# The Erikson–Hill constant of the two-centre Coulomb problem

**Result.** For one electron in the field of two fixed point charges,

$$\Lambda=\tfrac12(\mathbf L_1\cdot\mathbf L_2+\mathbf L_2\cdot\mathbf L_1)+R\,(Z_1\cos\theta_1-Z_2\cos\theta_2)$$

commutes with $H$ and $L_z$. Its eigenvalue $\lambda$ is the separation constant in prolate spheroidal coordinates. The classical $\Lambda$ is conserved along every orbit that avoids the centres.

## Premises and conventions

- Atomic units: $\hbar=m_e=e^2/4\pi\varepsilon_0=1$. The motion is non-relativistic and spin is left out.
- Centre 1 (charge $Z_1$) is fixed at $z=-a$ and centre 2 (charge $Z_2$) at $z=+a$, with $a=R/2$. The unit vector $\hat{\mathbf z}$ points from centre 1 to centre 2.
- $\mathbf r_1=\mathbf r+a\hat{\mathbf z}$, $\mathbf r_2=\mathbf r-a\hat{\mathbf z}$, $z_i=\hat{\mathbf z}\cdot\mathbf r_i$, $\mathbf L_i=\mathbf r_i\times\mathbf p$.
- Both angles are measured from $+\hat{\mathbf z}$, so $\cos\theta_i=z_i/r_i$.
- The Hamiltonian is $H=\tfrac12p^2+V$ with $V=-Z_1/r_1-Z_2/r_2$.
- Operator identities are meant on smooth functions that vanish near the two centres.

## Step 1: write Λ as a quadratic form

In $L_{1,k}=\epsilon_{kbc}\,r_{1,b}\,p_c$ the indices $b$ and $c$ differ, so the two factors commute. Moving $\mathbf p$ to the left in $\mathbf L_1$ gives

$$\mathbf L_1\cdot\mathbf L_2=p_i\left[(\mathbf r_1\cdot\mathbf r_2)\delta_{ij}-r_{2,i}r_{1,j}\right]p_j .$$

Averaging with the expression in which the two centres are exchanged gives

$$\Lambda=p_iK_{ij}p_j+W,\qquad K=(\mathbf r_1\cdot\mathbf r_2)\,\mathbb 1-\tfrac12(\mathbf r_1\mathbf r_2^T+\mathbf r_2\mathbf r_1^T), \tag{1}$$

with $W=R(Z_1\cos\theta_1-Z_2\cos\theta_2)$. Inserting $\mathbf r_{1,2}=\mathbf r\pm a\hat{\mathbf z}$ into $K$ turns the quadratic part into

$$p_iK_{ij}p_j=L^2-a^2(p_x^2+p_y^2),\qquad \mathbf L=\mathbf r\times\mathbf p. \tag{2}$$

## Step 2: reduce the commutator to one vector condition

By (2) the quadratic part commutes with $p^2$, because $L^2$ does and the momentum components commute with each other. Two commutators remain. With $[p_i,V]=-i\,\partial_iV$,

$$[p_iK_{ij}p_j,V]=-i\left(\mathbf p\cdot K\nabla V+K\nabla V\cdot\mathbf p\right),\qquad
[W,\tfrac12p^2]=\tfrac i2\left(\mathbf p\cdot\nabla W+\nabla W\cdot\mathbf p\right).$$

Hence $[\Lambda,H]=0$ if

$$K\nabla V=\tfrac12\nabla W. \tag{3}$$

The same condition serves the classical problem. The quadratic part is conserved in free motion, and the force $-\nabla V$ changes it at the rate $-2(\mathbf p\cdot K\nabla V)$, while $W$ changes at the rate $\mathbf p\cdot\nabla W$. Under (3) the two rates cancel.

## Step 3: verify the condition

From (1), $K\mathbf r_1=\tfrac12[(\mathbf r_1\cdot\mathbf r_2)\mathbf r_1-r_1^2\mathbf r_2]$. Substituting $\mathbf r_2=\mathbf r_1-R\hat{\mathbf z}$,

$$K\frac{\mathbf r_1}{r_1^3}=\frac R2\,\frac{r_1^2\hat{\mathbf z}-z_1\mathbf r_1}{r_1^3}=\frac R2\,\nabla\cos\theta_1 .$$

For centre 2, $\mathbf r_1=\mathbf r_2+R\hat{\mathbf z}$ has the opposite sign of $R$, so $K\mathbf r_2/r_2^3=-\frac R2\,\nabla\cos\theta_2$. Since $\nabla V=Z_1\mathbf r_1/r_1^3+Z_2\mathbf r_2/r_2^3$,

$$K\nabla V=\frac R2\,\nabla(Z_1\cos\theta_1-Z_2\cos\theta_2)=\tfrac12\nabla W .$$

This is (3), so $[\Lambda,H]=0$.

A rotation about $\hat{\mathbf z}$ leaves $L^2$, $p_x^2+p_y^2$, $\cos\theta_1$ and $\cos\theta_2$ unchanged. Therefore $[\Lambda,L_z]=0$ as well.

## Step 4: identify the eigenvalue

For $R>0$ set $\xi=(r_1+r_2)/R$ and $\eta=(r_1-r_2)/R$, and let $\varphi$ be the azimuth. Then

$$r_{1,2}=a(\xi\pm\eta),\quad z=a\xi\eta,\quad \mathbf r_1\cdot\mathbf r_2=a^2(\xi^2+\eta^2-2),\quad \rho^2=a^2(\xi^2-1)(1-\eta^2),$$

where $\rho$ is the distance from the axis. The gradients of $\xi$ and $\eta$ are parallel to $\mathbf r_1/r_1\pm\mathbf r_2/r_2$. Applying $K$ to these sums, and to the azimuthal direction, shows that all three are eigenvectors, with eigenvalues

$$k_\xi=-a^2(1-\eta^2),\qquad k_\eta=a^2(\xi^2-1),\qquad k_\varphi=a^2(\xi^2+\eta^2-2).$$

The squared gradients and the volume factor are

$$|\nabla\xi|^2=\frac{\xi^2-1}{a^2(\xi^2-\eta^2)},\quad |\nabla\eta|^2=\frac{1-\eta^2}{a^2(\xi^2-\eta^2)},\quad |\nabla\varphi|^2=\frac1{\rho^2},\quad \sqrt g=a^3(\xi^2-\eta^2).$$

With $q$ running over $\xi,\eta,\varphi$, the quadratic part of $\Lambda$ is

$$-\nabla\cdot K\nabla=-\frac1{\sqrt g}\sum_q\partial_q\left(\sqrt g\,k_q|\nabla q|^2\,\partial_q\right),$$

and $p^2$ is the same expression with every $k_q=1$. Now add $2a^2(1-\eta^2)H$ to $\Lambda$:

- The $\xi$ derivatives cancel, because $k_\xi+a^2(1-\eta^2)=0$.
- The $\eta$ part becomes $-\partial_\eta(1-\eta^2)\partial_\eta$, because $k_\eta+a^2(1-\eta^2)=a^2(\xi^2-\eta^2)$.
- The azimuthal part becomes $a^2(\xi^2-1)L_z^2/\rho^2=L_z^2/(1-\eta^2)$.
- With $\cos\theta_1=(\xi\eta+1)/(\xi+\eta)$ and $\cos\theta_2=(\xi\eta-1)/(\xi-\eta)$, the potential terms add up to $2a(Z_1-Z_2)\eta$.

Therefore

$$\Lambda+2a^2(1-\eta^2)H=-\partial_\eta(1-\eta^2)\partial_\eta+\frac{L_z^2}{1-\eta^2}+2a(Z_1-Z_2)\eta. \tag{4}$$

Take a product $\psi=X(\xi)Y(\eta)e^{im\varphi}$ with $H\psi=E\psi$, whose factor $Y$ obeys

$$\left[\frac{d}{d\eta}(1-\eta^2)\frac{d}{d\eta}-\frac{m^2}{1-\eta^2}-2a(Z_1-Z_2)\eta+2a^2E(1-\eta^2)+\lambda\right]Y=0 .$$

Equation (4) then gives $\Lambda\psi=\lambda\psi$.

Subtracting $2a^2(\xi^2-1)H$ from $\Lambda$ removes the $\eta$ derivatives in the same way. For a classical orbit of energy $E$, with $p_\xi$ the momentum conjugate to $\xi$, this gives

$$(\xi^2-1)p_\xi^2=-\Lambda+2a^2E(\xi^2-1)-\frac{L_z^2}{\xi^2-1}+2a(Z_1+Z_2)\xi. \tag{5}$$

## Step 5: the two limits

**Coinciding centres.** At $R=0$, $\mathbf L_1=\mathbf L_2=\mathbf L$ and $W=0$, so $\Lambda=L^2$.

**Distant centres.** Hold $\mathbf r_1$ and $\mathbf p$ fixed and let $R\to\infty$. The Runge–Lenz vector of centre 1 is

$$\mathbf A=\tfrac12(\mathbf p\times\mathbf L_1-\mathbf L_1\times\mathbf p)-Z_1\mathbf r_1/r_1 .$$

Inserting $\mathbf L_2=\mathbf L_1-R\,\hat{\mathbf z}\times\mathbf p$ gives

$$\frac{\Lambda}{R}=\frac{L_1^2}{R}-A_z-Z_2\cos\theta_2\;\longrightarrow\;Z_2-A_z ,$$

because $\cos\theta_2\to-1$. The limit is the Runge–Lenz component with reversed sign, shifted by the constant $Z_2$.

## Numerical illustration: a classical orbit around two protons

Two protons ($Z_1=Z_2=1$) are held $R=$ 2 bohr apart. The electron starts in their midplane at distance $s=$ 1.5 bohr from each proton, hence at distance $b=\sqrt{s^2-a^2}=$ 1.12 bohr from the axis. It moves parallel to the axis with speed $v_0=\sqrt{\frac{2}{s}}=$ 1.15 atomic units.

**Constants from the starting data.** The velocity lies in a plane containing the axis, so $L_z=0$. The energy is $E=\frac{v_0^2}{2}-\frac{2}{s}=-\frac{1}{s}=$ −0.667 hartree. With $\mathbf L_1\cdot\mathbf L_2=b^2v_0^2$ and $\cos\theta_1=-\cos\theta_2=a/s$,

$$\Lambda=\frac{2b^2}{s}+\frac{4a^2}{s}=\frac{2(s^2+a^2)}{s},$$

which is 4.33 $\hbar^2$.

**Shape of the orbit.** With these constants, (5) becomes

$$(\xi^2-1)p_\xi^2=-\frac{2}{s}(a\xi-s)^2 .$$

The left side cannot be negative and the right side cannot be positive, so $a\xi=s$ at all times. This means $\frac{r_1+r_2}{2}=s$: the electron stays on an ellipse with the protons at its foci. Energy conservation gives

$$v^2=\frac{2}{r_1}+\frac{2}{r_2}-\frac{2}{s}\ge\frac{2}{s} ,$$

where the bound follows from $r_1r_2\le s^2$. The electron never stops, so it runs round the whole ellipse.

**Check along the orbit.** Write $x=b\sin\tau$ and $z=s\cos\tau$, so that $r_{1,2}=s\pm a\cos\tau$. The tangent $(b\cos\tau,-s\sin\tau)$ has squared length $r_1r_2$. With the momentum along this tangent,

$$\mathbf L_1\cdot\mathbf L_2=b^2v^2,\qquad L^2=\frac{s^2b^2v^2}{r_1r_2}.$$

In units of $\hbar^2$:

| Position | $L^2$ | $\mathbf L_1\cdot\mathbf L_2$ | $R(\cos\theta_1-\cos\theta_2)$ | $\Lambda$ |
|---|---|---|---|---|
| midplane, $\tau=\pi/2$ | 1.67 | 1.67 | 2.67 | 4.33 |
| between, $\tau=\pi/3$ | 2.34 | 2.08 | 2.25 | 4.33 |
| on the axis, $\tau=0$ | 7.80 | 4.33 | 0 | 4.33 |

Between the midplane and the axis $L^2$ grows by a factor of 4.68, while the sum $\Lambda$ keeps its starting value.

$L^2$ is compared with $\Lambda$ and its two parts over a quarter of the ellipse, from the axis ($\tau=0$) to the midplane ($\tau=\pi/2$), for $R=$ 2 bohr and $s=$ 1.5 bohr. $L^2$ falls steeply away from the axis, whereas the fall of $\mathbf L_1\cdot\mathbf L_2$ is balanced by the rise of $R(\cos\theta_1-\cos\theta_2)$, so that $\Lambda$ stays level.

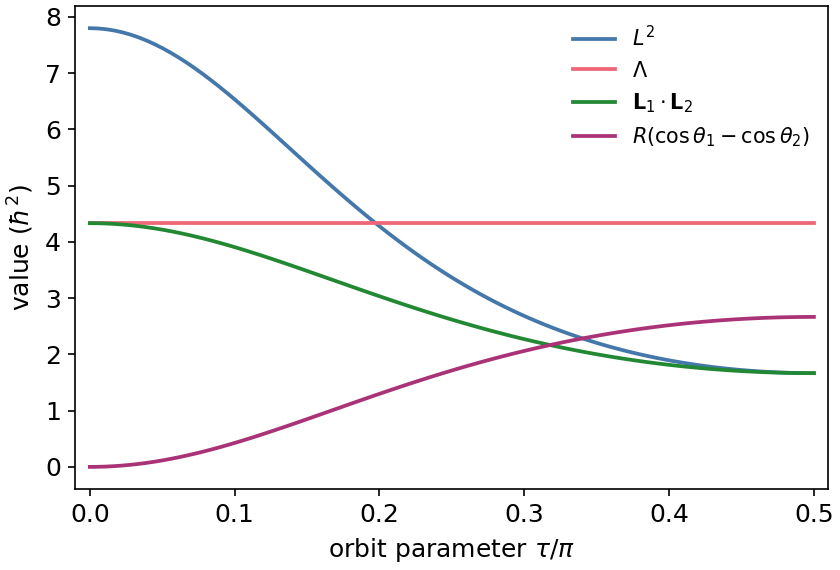

